# Voltage profile along a resistive word line: the two-cell ladder

## Circuit and conventions

- A Pt word line is driven at one end, node 0, with voltage $V_0$. TiO₂ cells connect nodes $n=1,\dots,N$ to bit lines.
- Premises: bit lines are ideal conductors at 0 V; all cells are ohmic with the same resistance $R$; each line segment between neighbouring nodes has resistance $r$; the far end is open; the state is steady.
- The first cell sits one segment beyond the driver. The index $n$ counts segments, so every length below is a pure number of segments.
- One ratio controls the profile:

$$\rho=\frac{r}{R},\qquad L=\sqrt{\frac{R}{r}}=\frac{1}{\sqrt\rho}.$$

- Given data of the circuit: $r$ = 3 Ω, $R$ = 5000 Ω, $V_0$ = 0.2 V. They give $\rho$ = 6.00 × 10⁻⁴ and $L$ = 40.8.

**Statement to be compared.** The continuum profile and its far-end loss are

$$\frac{V(n)}{V_0}=\frac{\cosh[(N-n)/L]}{\cosh(N/L)},\qquad 1-\frac{V(N)}{V_0}\simeq\frac{N^2r}{2R}\quad(N\ll L).$$

## Two cells, solved

With $N=1$ the single cell node is also the end of the line. With $N=2$ there is one interior node and one end node, so $N=2$ is the smallest ladder that contains both kinds of node equation.

Current balance at node 1:

$$\frac{V_0-V_1}{r}=\frac{V_1}{R}+\frac{V_1-V_2}{r}\quad\Rightarrow\quad(2+\rho)V_1-V_2=V_0.$$

Current balance at node 2:

$$\frac{V_1-V_2}{r}=\frac{V_2}{R}\quad\Rightarrow\quad V_1=(1+\rho)V_2.$$

Insert the second into the first and use $(2+\rho)(1+\rho)-1=1+3\rho+\rho^2$:

$$\boxed{\frac{V_1}{V_0}=\frac{1+\rho}{1+3\rho+\rho^2},\qquad\frac{V_2}{V_0}=\frac{1}{1+3\rho+\rho^2}}$$

**Check by current.** The driver supplies $(V_0-V_1)/r$. The cells draw $(V_1+V_2)/R$. Both equal

$$\frac{V_0}{R}\,\frac{2+\rho}{1+3\rho+\rho^2}.$$

## The same solution is hyperbolic

Define $\theta>0$ by

$$2\cosh\theta=2+\rho\quad\Longleftrightarrow\quad 2\sinh\frac{\theta}{2}=\sqrt\rho .$$

The addition theorem gives

$$\cosh\frac{3\theta}{2}=(2\cosh\theta-1)\cosh\frac{\theta}{2}=(1+\rho)\cosh\frac{\theta}{2},$$

$$\cosh\frac{5\theta}{2}=2\cosh\theta\cosh\frac{3\theta}{2}-\cosh\frac{\theta}{2}=(1+3\rho+\rho^2)\cosh\frac{\theta}{2}.$$

Therefore

$$\frac{V_1}{V_0}=\frac{\cosh(3\theta/2)}{\cosh(5\theta/2)},\qquad\frac{V_2}{V_0}=\frac{\cosh(\theta/2)}{\cosh(5\theta/2)}.$$

Two differences from the continuum form:

1. The decay length is $1/\theta$ instead of $L$.
2. The symmetry point of the cosh lies at $n=5/2$, half a segment beyond the last cell, instead of at $n=2$.

## Two cells, in numbers

| Node | Ladder (mV) | Continuum with $N=2$ (mV) |
|---|---|---|
| 1 | 199.76 | 199.82 |
| 2 | 199.64 | 199.76 |

The driver current of the ladder is 0.0799 mA.

To first order in $\rho$, the far-end loss is $3\rho$ in the ladder and $2\rho$ in the continuum. The count of currents explains the difference:

- At this order each cell draws $V_0/R$.
- Segment 1 carries two cell currents and segment 2 carries one. The drops add to $(2+1)\rho V_0$.
- The continuum spreads the load evenly over the length. Its current falls linearly from two cell currents to zero, and the drop is the triangle's area, $\tfrac12\cdot2\cdot2\,\rho V_0=2\rho V_0$.

## Any number of cells

The node equations are

$$V_{n-1}-(2+\rho)V_n+V_{n+1}=0\quad(1\le n<N),\qquad V_{N-1}=(1+\rho)V_N.$$

The end equation has the interior form if a fictitious node with $V_{N+1}=V_N$ is added. The profile must then be even about $n=N+\tfrac12$:

$$\boxed{\frac{V_n}{V_0}=\frac{\cosh[(N+\frac12-n)\theta]}{\cosh[(N+\frac12)\theta]}}$$

- Interior: $\cosh[(a+1)\theta]+\cosh[(a-1)\theta]=2\cosh\theta\cosh a\theta$, and $2\cosh\theta=2+\rho$.
- Far end: $\cosh(-\theta/2)=\cosh(\theta/2)$.
- Driven end: $n=0$ gives 1.
- Uniqueness: for $\rho>0$ the matrix of the node equations is strictly diagonally dominant, hence invertible.

Setting $N=2$ returns the two-cell result.

## Passage to the continuum

Hold $x=N/L=N\sqrt{r/R}$ and $s=n/N$ fixed while $N\to\infty$. This fixes the product of total line resistance $Nr$ and total cell conductance $N/R$, since $x^2=(Nr)(N/R)$. Then

$$\theta=2\,\mathrm{arsinh}\frac{x}{2N}\to0,\qquad N\theta\to x,$$

and the half-segment shift contributes $\theta/2\to0$. The ladder profile becomes

$$\frac{V}{V_0}\to\frac{\cosh[x(1-s)]}{\cosh x}=\frac{\cosh[(N-n)/L]}{\cosh(N/L)}.$$

This function solves $d^2V/dn^2=V/L^2$ with $V(0)=V_0$ and $dV/dn=0$ at $n=N$, the condition of zero current at the open end.

## Far-end loss for a short line

**Continuum.** Expand in $x=N/L$:

$$1-\frac{1}{\cosh x}=\frac{x^2}{2}-\frac{5x^4}{24}+\dots$$

The leading term is $N^2r/(2R)$. It bounds the continuum loss from above for every $x$, because

$$\Bigl(1-\frac{x^2}{2}\Bigr)\cosh x=1-\sum_{k\ge2}\frac{k(2k-1)-1}{(2k)!}\,x^{2k}\le1 .$$

**Ladder.** Expand the boxed profile at $n=N$ for $N\theta\ll1$:

$$1-\frac{V_N}{V_0}\simeq\frac{(N+\frac12)^2-\frac14}{2}\,\theta^2\simeq\frac{N(N+1)}{2}\,\frac{r}{R}.$$

The ratio of the two leading terms is $1+1/N$: it is $3/2$ for two cells and tends to 1 for large $N$. At fixed $N/L$, a large $N$ removes the difference between ladder and continuum. A small $N/L$ permits the quadratic formula. These are separate conditions.

The far-end loss $1-V_N/V_0$ is plotted against the number of cells for fixed $r$ = 3 Ω and $R$ = 5000 Ω, with the ladder formula drawn as a continuous curve in $N$. For few cells the quadratic estimate coincides with the continuum, and the ladder lies visibly above both. For many cells the ladder and the continuum merge and level off below 1, whereas the quadratic estimate separates from them around $N=L$ and keeps rising.

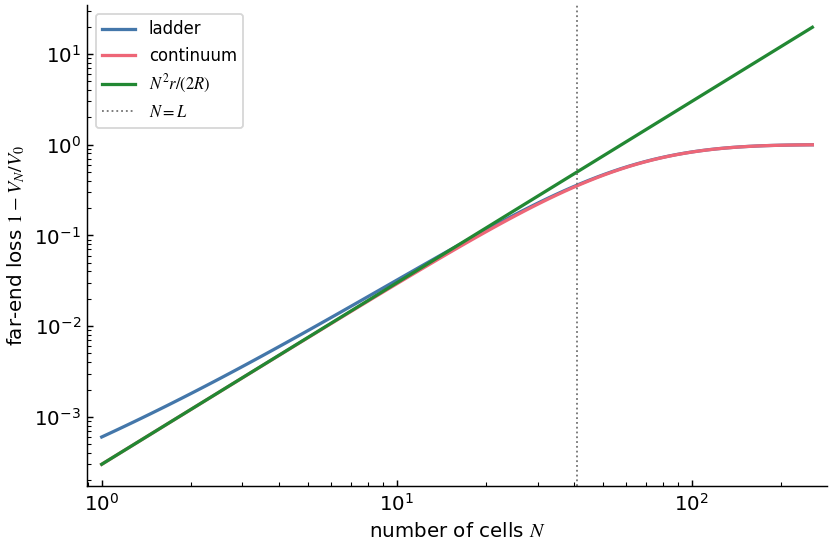

## Comparison of the far-end loss

All entries are $1-V_N/V_0$ or its estimate, with the given $r$ and $R$.

| $N$ | Ladder | Continuum | $N^2r/(2R)$ |
|---|---|---|---|
| 2 | 0.00180 | 0.00120 | 0.00120 |
| 16 | 0.0764 | 0.0722 | 0.0768 |
| 256 | 0.996 | 0.996 | 19.7 |

For $N$ = 256:

- $N/L$ = 6.27, so the premise $N\ll L$ is not met. The quadratic estimate exceeds 1, whereas the boxed profile is positive and its loss is below 1.
- The far-end ratio $V_N/V_0$ is 0.00374 in the ladder and 0.00378 in the continuum. The relative difference is 0.0119.
- The profile falls with $n$. The condition $V_n\ge V_0/2$ gives

$$n\le N+\tfrac12-\frac1\theta\,\mathrm{arcosh}\Bigl\{\tfrac12\cosh[(N+\tfrac12)\theta]\Bigr\},$$

so the first 28 cells receive at least half of the drive voltage.

## Line length for an allowed loss

Let the allowed far-end loss be $\delta$. The ladder loss grows with $N$, and $1-V_N/V_0\le\delta$ is solved by

$$N\le\frac1\theta\,\mathrm{arcosh}\frac{\cosh(\theta/2)}{1-\delta}-\frac12 .$$

For a given $\delta$ = 0.1 the right side is 18.6, so the longest line has 18 cells. The quadratic estimate gives the bound $N\le L\sqrt{2\delta}$ = 18.3.

## Problems

**1. Strong loading.** Take two cells with $r=R$. Find the node voltages and compare the far end with the continuum.

*Solution.* Here $\rho=1$, hence $V_1/V_0=2/5$ and $V_2/V_0=1/5$. The continuum has $L=1$ and gives $V(2)/V_0=1/\cosh2$ = 0.266.

**2. Input resistance.** Find $Z=V_0/I_0$ for $N$ cells, where $I_0$ is the driver current.

*Solution.* From $I_0=(V_0-V_1)/r$ and the boxed profile,

$$I_0=\frac{V_0}{r}\,\frac{2\sinh(\theta/2)\sinh(N\theta)}{\cosh[(N+\frac12)\theta]}.$$

With $2\sinh(\theta/2)=\sqrt{r/R}$,

$$Z=\sqrt{rR}\,\frac{\cosh[(N+\frac12)\theta]}{\sinh(N\theta)}.$$

For $N$ = 256 this is 124.0 Ω.

**3. Endless line.** Find the limit of $Z$ for $N\to\infty$ and check it by adding one cell.

*Solution.* The quotient of hyperbolic functions tends to $e^{\theta/2}=\cosh(\theta/2)+\sinh(\theta/2)$. With $\cosh(\theta/2)=\sqrt{1+\rho/4}$,

$$Z_\infty=\frac r2+\sqrt{rR+\frac{r^2}{4}} .$$

Adding one segment and one cell in front must leave the value unchanged: $Z_\infty=r+RZ_\infty/(R+Z_\infty)$. This is equivalent to $Z_\infty^2-rZ_\infty-rR=0$, whose positive root is the stated one. The given data yield $Z_\infty$ = 124.0 Ω.